SQUARE LAW FOR POLARISED REFLECTANCE AT 45 DEGREES
Margin comments on a model boron carbide surface at 6.7 nm

THE RESULT

A plane wave falls from vacuum on a smooth, flat half-space that is isotropic, non-magnetic and described by a local complex refractive index n. At an angle of incidence of 45°, called diagonal incidence below, the reflectances for the two linear polarisations obey

R_p = R_s².

Write n = 1 − δ + iβ. When δ and β are small, R_s = δ² + β² to leading order. The ratio R_p/R_s = R_s is then small too, and one reflection strongly polarises the light.

THE PROBLEM

The readings below are made for this exercise and rounded as data are. They describe a model surface and are not measured properties of boron carbide. A beam of wavelength 6.7 nm travels along z. An unknown fraction f of its power is polarised along x, the rest along y.

Reading A: diagonal incidence, with x as the s direction. Of a million incident photons, 0.978 ± 0.012 are reflected on average.

Reading B: mirror and detector are turned together by a right angle about the beam, so that y is the s direction. Of a million incident photons, 0.085 ± 0.004 are reflected on average.

Reading C: x is again the s direction, and the beam makes a grazing angle of 3° ± 0.01° with the surface. The reflected fraction is 0.0720 ± 0.0014.

The ± values are standard uncertainties of independent errors. The angle at diagonal incidence has the same uncertainty as the grazing angle. Find the polarisation P = 2f − 1, and then δ and β with their uncertainties. The medium absorbs, so β > 0; the sign of δ is left open.

COMMENTS

1. On the conventions.
Fields vary as exp(−iωt). The angle of incidence θ is measured from the surface normal, with c = cos θ and s = sin θ. Put ε = n² and χ = ε − 1. Continuity along the surface preserves the tangential wave number, so the normal wave number inside is (2π/λ)q with

q² = ε − s² = c² + χ.

The transmitted wave decays inward, which requires Im q > 0. Absorption gives Im q² = Im ε > 0, and therefore Re q > 0 as well. The s amplitude is r_s = (c − q)/(c + q).

2. On the p amplitude.
Let r_p be the ratio of reflected to incident magnetic field, and t the corresponding transmitted ratio. Continuity of the tangential magnetic field gives 1 + r_p = t. Continuity of the tangential electric field gives c(1 − r_p) = (q/ε)t. Eliminating t yields

r_p = (εc − q)/(εc + q).

A definition by electric fields can change the sign of r_p, but leaves R_p = |r_p|² as it is.

3. On factorising the p amplitude.
Insert ε = q² + s² in the numerator and multiply the lone q by c² + s² = 1:

εc − q = cq² + cs² − qc² − qs² = (q − c)(cq − s²).

In the same way εc + q = (q + c)(cq + s²). Hence at every angle

r_p = r_s (s² − cq)/(s² + cq).

At diagonal incidence s² = c². A factor c cancels from the last fraction, which becomes (c − q)/(c + q) = r_s. Thus r_p = r_s², and taking squared moduli gives R_p = R_s². No smallness of δ or β has been used.

4. On what R_p can teach.
At diagonal incidence R_p is a function of R_s. Once R_s is known, an error-free value of R_p adds no equation for δ and β. This is why reading C is taken at another angle. The A and B pair instead determines the polarisation of the beam.

5. On the small-index formula.
Put η = δ − iβ, so that n = 1 − η. At diagonal incidence r_s = (1 − W)/(1 + W) with W² = 2n² − 1 = 1 − 4η + 2η². Expansion gives

r_s = η + (3/2)η² + …

Therefore R_s = (δ² + β²)(1 + 3δ + …), where the dots stand for terms of second order in η. To leading order a value of R_s draws a circle in the plane of δ and β. It fixes neither the sign of δ nor the share of β.

6. On a partly polarised beam.
The medium is isotropic, so an s wave stays s and a p wave stays p. The two reflected fields are perpendicular, and their powers add without a cross term, whatever their relative phase. With R_s and R_p taken at diagonal incidence,

R_A = f R_s + (1 − f) R_s²,
R_B = (1 − f) R_s + f R_s².

Their sum Σ = R_s + R_s² contains no f. Its positive root, written so that no nearly equal numbers are subtracted, is

R_s = 2Σ/[1 + √(1 + 4Σ)].

The difference is R_A − R_B = P R_s(1 − R_s). Division by Σ = R_s(1 + R_s) gives

P = [(R_A − R_B)/(R_A + R_B)] (1 + R_s)/(1 − R_s).

The readings yield R_s = 1.06 × 10⁻⁶ and P = 0.840, hence f = 0.920.

7. On inverting the s amplitude.
From r_s = (c − q)/(c + q) follows q/c = (1 − r_s)/(1 + r_s). Squaring this and using χ = q² − c² gives

χ = −4c² r_s/(1 + r_s)².

This holds at every angle. At diagonal incidence 4c² = 2, so |χ| = 2√R_s/|1 + r_s|². A first pass sets the denominator to 1. For the grazing reading c is the sine of the grazing angle, and the amplitude is written r = √R_g exp(iφ).

8. On finding a phase from two moduli.
The modulus of the inversion formula at grazing incidence is

|χ| = 4c²√R_g/(1 + R_g + 2√R_g cos φ).

Everything here except cos φ is known, so

cos φ = [4c²√R_g/|χ| − 1 − R_g]/(2√R_g).

Two phases share this cosine. Since Im(q/c) = −2 Im r/|1 + r|² must be positive, Im r is negative, and the phase is φ = −arccos(…). The complex χ then follows from comment 7, with the sign of its real part included. For a given |χ|, reading C thus selects one point of the circle.

9. On the second pass.
The first pass supplies a value χ₀. By comment 5, r_s at diagonal incidence is −χ₀/2 to leading order. The improved modulus is therefore |χ| = 2√R_s/|1 − χ₀/2|², and comment 8 is applied once more. The numbers are |χ| = 0.002058 and cos φ = 0.664. From n = √(1 + χ) one obtains

δ = 9.00 × 10⁻⁴,
β = 5.01 × 10⁻⁴.

Put back into the Fresnel formulas, the unrounded values of δ, β and P reproduce readings A and B to within one part in ten thousand. The recovered δ is positive; this is a result, since its sign was left open.

10. On the p light in reading C.
The solution treated reading C as pure s reflectance. By comment 3 the grazing p reflectance is K times the s reflectance, with K = |(s² − cq)/(s² + cq)|². The mixed beam thus lowers the reading by the relative amount (1 − f)(1 − K). The recovered values make this 5.7 × 10⁻⁴, less than a tenth of the relative uncertainty of the reading. It is left out of the budget.

11. On the error of P.
Differentiation of the ratio of difference to sum gives

d[(R_A − R_B)/(R_A + R_B)] = 2(R_B dR_A − R_A dR_B)/Σ².

For independent errors u_A and u_B, with the factor (1 + R_s)/(1 − R_s) held fixed,

u(P) = (2/Σ²) √(R_B²u_A² + R_A²u_B²) (1 + R_s)/(1 − R_s).

The variation of the held factor adds less than a thousandth of this. The result is P = 0.840 ± 0.007.

12. On the errors of δ and β: the phase.
Take the logarithm of the inversion formula and differentiate. With w = q/c = (1 − r)/(1 + r) at grazing incidence,

d ln χ = 2 d ln c + w d ln r, where d ln r = ½ d ln R_g + i dφ.

Write w = a + ib. The real part of the equation fixes dφ:

b dφ = 2 d ln c + (a/2) d ln R_g − d ln|χ|.

The imaginary part is d arg χ = (b/2) d ln R_g + a dφ. To leading order χ = −2(δ − iβ), so define ψ by δ = ½|χ| cos ψ and β = ½|χ| sin ψ. Then arg χ = π − ψ. To the same order d ln|χ| = ½ d ln R_s. Substitution gives

dψ = (a/b)(½ d ln R_s − 2 d ln c) − (|w|²/2b) d ln R_g.

The factor 1/b shows where the method loses its grip: when q at the grazing angle is nearly real, small errors turn ψ a long way.

13. On the errors of δ and β: the two components.
The definitions of ψ lead to

d ln δ = ½ d ln R_s − tan ψ dψ,
d ln β = ½ d ln R_s + cot ψ dψ.

The relative input errors are as follows. From the derivative of Σ, u(R_s)/R_s = √(u_A² + u_B²)/[R_s(1 + 2R_s)], which is 1.2 %. Reading C contributes 1.9 %. An error dg of the grazing angle g gives d ln c = dg/tan g, which is 0.33 %. At diagonal incidence the same angular error changes R_s by the relative amount 4 dg, because R_s varies as 1/cos⁴θ to leading order. That is less than a tenth of the uncertainty of R_s and is left out.

Contributions to the relative uncertainty, in percent:

Source | δ | β
R_s from A and B | 0.17 | 3.1
reading C | 0.96 | 3.1
grazing angle | 0.86 | 2.8
root of sum of squares | 1.3 | 5.2

The answer to the problem is

P = 0.840 ± 0.007,
δ = 9.00 × 10⁻⁴ ± 1.2 × 10⁻⁵,
β = 5.01 × 10⁻⁴ ± 2.6 × 10⁻⁵.

14. On quoting both errors together.
The same three inputs enter δ and β, so their errors are correlated. Summing the products of the signed contributions and dividing by the two total relative uncertainties gives a correlation coefficient of −0.88. The negative sign has a geometric reading: errors of ψ move the solution along the circle, where for positive δ and β a larger β goes with a smaller δ. A quantity computed from both needs this coefficient besides the two uncertainties.

15. On how sharply the square law needs its angle.
Insert q = c(1 − r_s)/(1 + r_s) in the factorised p amplitude:

r_p/r_s = (r_s − cos 2θ)/(1 − r_s cos 2θ).

For an offset τ towards grazing from diagonal incidence, −cos 2θ = sin 2τ. The offset competes with r_s itself, which is a small number here. For τ = 0.01° and the recovered r_s, the ratio R_p/R_s is 1.7 times the value that the square law gives. The inference survives this: even then R_p/R_s is less than a thousandth of the relative uncertainty of R_s, so the sum Σ barely notices the p light.

The ratio R_p/R_s crosses the nearly level curve of R_s at τ = 0, as the square law requires, and climbs steeply from there towards grazing. Both are plotted against the offset τ for the recovered values δ = 9.00 × 10⁻⁴ and β = 5.01 × 10⁻⁴. They meet once more at a negative τ that depends on r_s, whereas the crossing at diagonal incidence is there for every n.

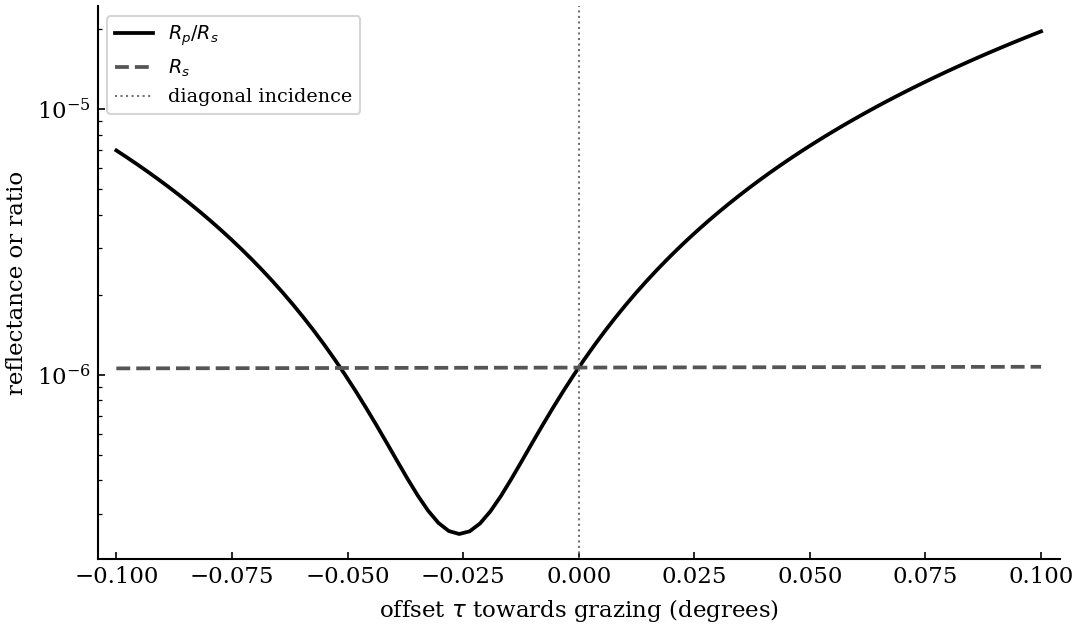

16. On the word half-space.
The Fresnel amplitudes contain no length. A real layer of thickness d has a back surface, with amplitude r_b seen from inside. Summing the round trips gives

r = (r_s + r_b E)/(1 + r_s r_b E), with |E| = exp(−4πd Im q/λ).

For small r_s and E the change of r is r_b E to leading order. Assume |r_b| ≤ 1 and require |E| to be at most 0.001 of |r_s|. Then

d ≥ [λ/(4π Im q)] ln[1/(0.001 √R_s)].

At diagonal incidence the recovered values give d ≥ 10.4 µm. At the grazing angle both Im q and the front amplitude are larger, so the same layer meets the condition there.

17. On photon noise and the price of purity.
For Poisson counts with mean N the relative standard deviation is 1/√N. If counting were the sole source of error in reading A, its uncertainty would correspond to N = 6640 reflected photons, or 6.79 × 10⁹ incident ones. For equal N, a pure p beam needs 1/R_s = 9.41 × 10⁵ times as many incident photons as a pure s beam, since R_s/R_p = 1/R_s. A direct test of the square law pays this factor.

18. On the strength of the polariser.
Unpolarised light leaves diagonal reflection with polarisation

(R_s − R_p)/(R_s + R_p) = (1 − R_s)/(1 + R_s).

The shortfall from 1 is 2R_s/(1 + R_s), here 2.13 × 10⁻⁶. The same expression tends to zero as R_s tends to 1. The angle supplies the square, and the weak contrast between vacuum and medium makes the square small: purity and low throughput have one cause.